# Net-flow correction from a two-site film

## Premises

A gas film of thickness $d$ separates the wafer ($z=0$) from well-mixed gas ($z=d$). The film is steady, planar, isothermal and isobaric. The gas is ideal, with molar concentration $c=p/RT$, and the precursor diffusivity $D$ is constant. Reaction is confined to the wafer. The precursor mole fraction $x$ is $x_s$ at the wafer and $x_g$ at the outer edge.

Fluxes are measured relative to the wafer and count **positive towards it**. The precursor flux $J$ and the total molar flux $N$ are independent of $z$, and

$$N=mJ,$$

where $m$ is the number of gas molecules consumed minus the number released, per precursor molecule.

| Overall reaction | $m$ |
|---|---|
| SiH₄ → Si + 2 H₂ | −1 |
| GeH₄ → Ge + 2 H₂ | −1 |
| SiH₂Cl₂ → Si + 2 HCl | −1 |
| SiHCl₃ + H₂ → Si + 3 HCl | −1 |
| SiCl₄ + 2 H₂ → Si + 4 HCl | −1 |
| Si₂H₆ → 2 Si + 3 H₂ | −2 |

Negative $m$ means a net flow away from the wafer.

## Two sites, one link

Keep two sites, with compositions $x_s$ and $x_g$, joined by a linear exchange:

$$J=a\,x_g-b\,x_s. \tag{1}$$

At given $N$, the coefficients $a$ and $b$ are positive, continuous functions of the link thickness, independent of composition. Three requirements fix them.

**A uniform mixture moves with the flow.** Setting $x_s=x_g=x$ must give $J=Nx$, so

$$a-b=N. \tag{2}$$

**Cutting the link in two changes nothing.** Insert a middle site $x_1$, with $J=a_1x_1-b_1x_s=a_2x_g-b_2x_1$. Eliminating $x_1$ returns (1) with

$$a=\frac{a_1a_2}{a_1+b_2},\qquad b=\frac{b_1b_2}{a_1+b_2}.$$

These satisfy (2) if each part does, and $a/b=(a_1/b_1)(a_2/b_2)$. Thus $\ln(a/b)$ is additive in thickness and, being continuous, proportional to $d$.

**A thin link obeys Fick's law.** Require $bd\to cD$ as $d\to0$. Then $\ln(a/b)=\ln(1+N/b)\to Nd/(cD)$, which fixes the constant of proportionality. For any thickness,

$$\ln\frac ab=P\equiv\frac{Nd}{cD},\qquad a=\frac{N}{1-e^{-P}},\qquad b=\frac{N}{e^{P}-1}. \tag{3}$$

$P$ is the Péclet number of the net flow.

## Closed-form solution

Multiply (1) by $m$ and use $mJ=N=a-b$:

$$a\,(1-mx_g)=b\,(1-mx_s).$$

Take logarithms, with $1-mx>0$ at both sites, and insert $P=mJd/(cD)$:

$$\boxed{J=\frac{cD}{md}\,\ln\frac{1-mx_s}{1-mx_g}} \tag{4}$$

The limit $m\to0$ gives the flux without net flow, $J_0=(cD/d)(x_g-x_s)$. For the reactions in the table,

$$J_{m=-1}=\frac{cD}{d}\ln\frac{1+x_g}{1+x_s},\qquad J_{m=-2}=\frac{cD}{2d}\ln\frac{1+2x_g}{1+2x_s}.$$

## Comparison with the continuous film

Let the other species have mole fractions $x_i$, fluxes $J_i$ and binary diffusivities $D_i$ with the precursor. In our sign convention the Maxwell–Stefan equation is

$$c\,\frac{dx}{dz}=\sum_i\frac{x_iJ-xJ_i}{D_i}.$$

Take all $D_i=D$. A hydride in H₂ is a binary mixture and meets this condition; for a chlorosilane it is the added premise of equal diffusivities in H₂ and HCl. With $\sum_i x_i=1-x$ and $\sum_i J_i=N-J$,

$$cD\,\frac{dx}{dz}=J(1-mx),\qquad J=\frac{cD}{d}\int_{x_s}^{x_g}\frac{dx}{1-mx}. \tag{5}$$

The integral equals (4), so the two-site model reproduces the continuous flux exactly. The profile is

$$1-mx(z)=(1-mx_s)\,e^{-Pz/d}. \tag{6}$$

It is a combination of two functions, $1$ and $e^{-Pz/d}$, so at given $P$ two site values determine it.

By (5), $J/J_0$ at fixed $x_s$ and $x_g$ is the mean of $1/(1-mx)$ between them. It is below 1 for $m<0$, and to first order in $m$ it equals $1+m(x_g+x_s)/2$.

## Disilane in hydrogen

Take Si₂H₆ ($m=-2$) at mole fraction $x_g$ = 0.05 and 850 °C. Assume the model parameters $p$ = 100 kPa, $D$ = 4 cm²/s and $d$ = 1 cm. Then $c$ = 10.7 mol/m³ and $cD/d$ = 0.428 mol/(m² s).

For a perfectly absorbing wafer, $x_s=0$ and $P=-\ln(1+2x_g)$ = −0.0953. The model gives:

| Quantity | Value in mol/(m² s) |
|---|---|
| Inward coefficient $a$ | 0.408 |
| Outward coefficient $b$ | 0.449 |
| Precursor flux $J=ax_g$ | 0.0204 |
| Uncorrected flux $J_0$ | 0.0214 |
| Net flux $N=-2J$ | −0.0408 |

Silicon deposits at $2J$, or 2.46 × 10¹⁸ atoms per cm² per second. The ratio

$$\frac{J}{J_0}=\frac{\ln(1+2x_g)}{2x_g}$$

is 0.953, independent of the assumed $p$, $D$ and $d$. The outflow lowers the flux by 4.7 percent, against 2.4 percent for $m=-1$ at the same $x_g$.

Two equal half-links put the middle site at $x_1=x_g/(1+e^{-P/2})$ = 0.0244. This equals the value $(\sqrt{1+2x_g}-1)/2$ from (6) and lies below the straight-line value 0.0250.

## Finite surface rate

Close the model with a first-order surface reaction, $J=kcx_s$, and define the Damköhler number $\mathrm{Da}=kd/D$. Then $P=m\,\mathrm{Da}\,x_s$. With $u=\mathrm{Da}\,(1-mx_s)$, equation (4) becomes $ue^u=\mathrm{Da}\,(1-mx_g)\,e^{\mathrm{Da}}$, so

$$J=\frac{cD}{md}\Big[\mathrm{Da}-W\!\big(\mathrm{Da}\,(1-mx_g)\,e^{\mathrm{Da}}\big)\Big],$$

where $W$ is the principal branch of the Lambert function. Without net flow the same $k$ gives $J_{0k}=(cD/d)\,x_g\,\mathrm{Da}/(1+\mathrm{Da})$. For the disilane model, with three assumed values of Da:

| Da | $x_s$ | $J$ in mol/(m² s) | $J/J_{0k}$ |
|---|---|---|---|
| 0.1 | 0.0451 | 0.00193 | 0.991 |
| 1 | 0.0241 | 0.0103 | 0.964 |
| 10 | 0.00433 | 0.0186 | 0.953 |

Across these values the correction grows as control passes from the surface reaction to transport through the film.

Closing the model with a first-order surface reaction gives $J/J_{0k}$ at any Da, plotted here for $m=-2$ and $m=-1$ at $x_g$ = 0.05. At small Da the surface reaction limits the flux and both ratios approach 1. Most of the fall occurs between Da = 0.1 and 10, beyond which the curves level off at the values for a perfectly absorbing wafer, 0.953 for $m=-2$ and 0.976 for $m=-1$.

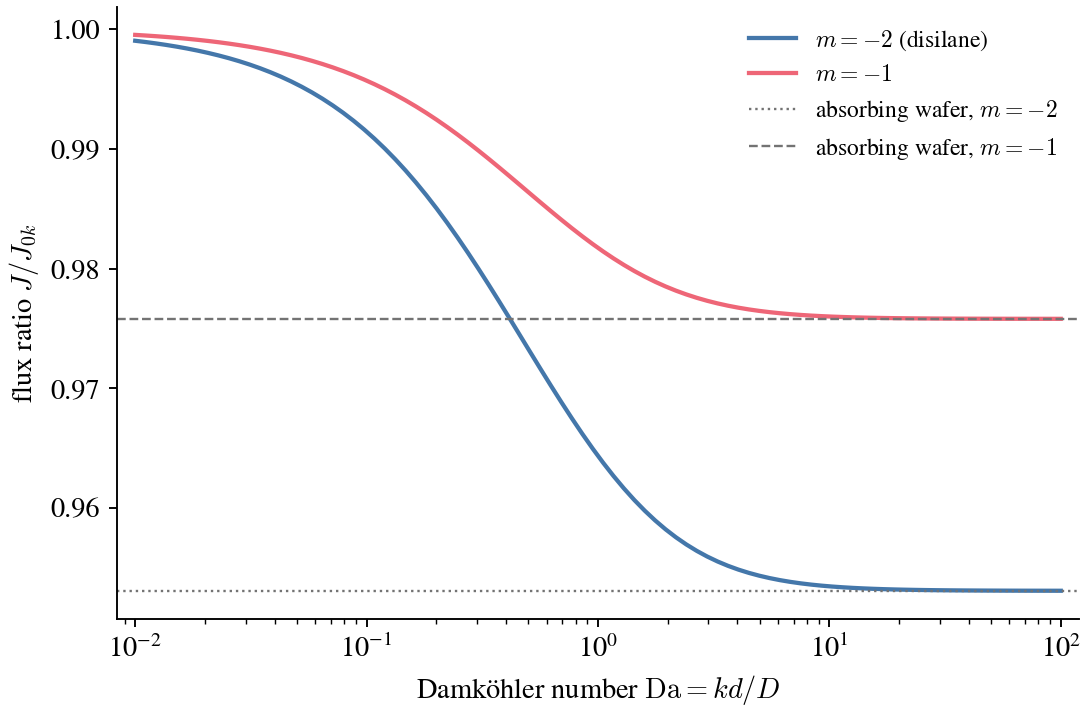

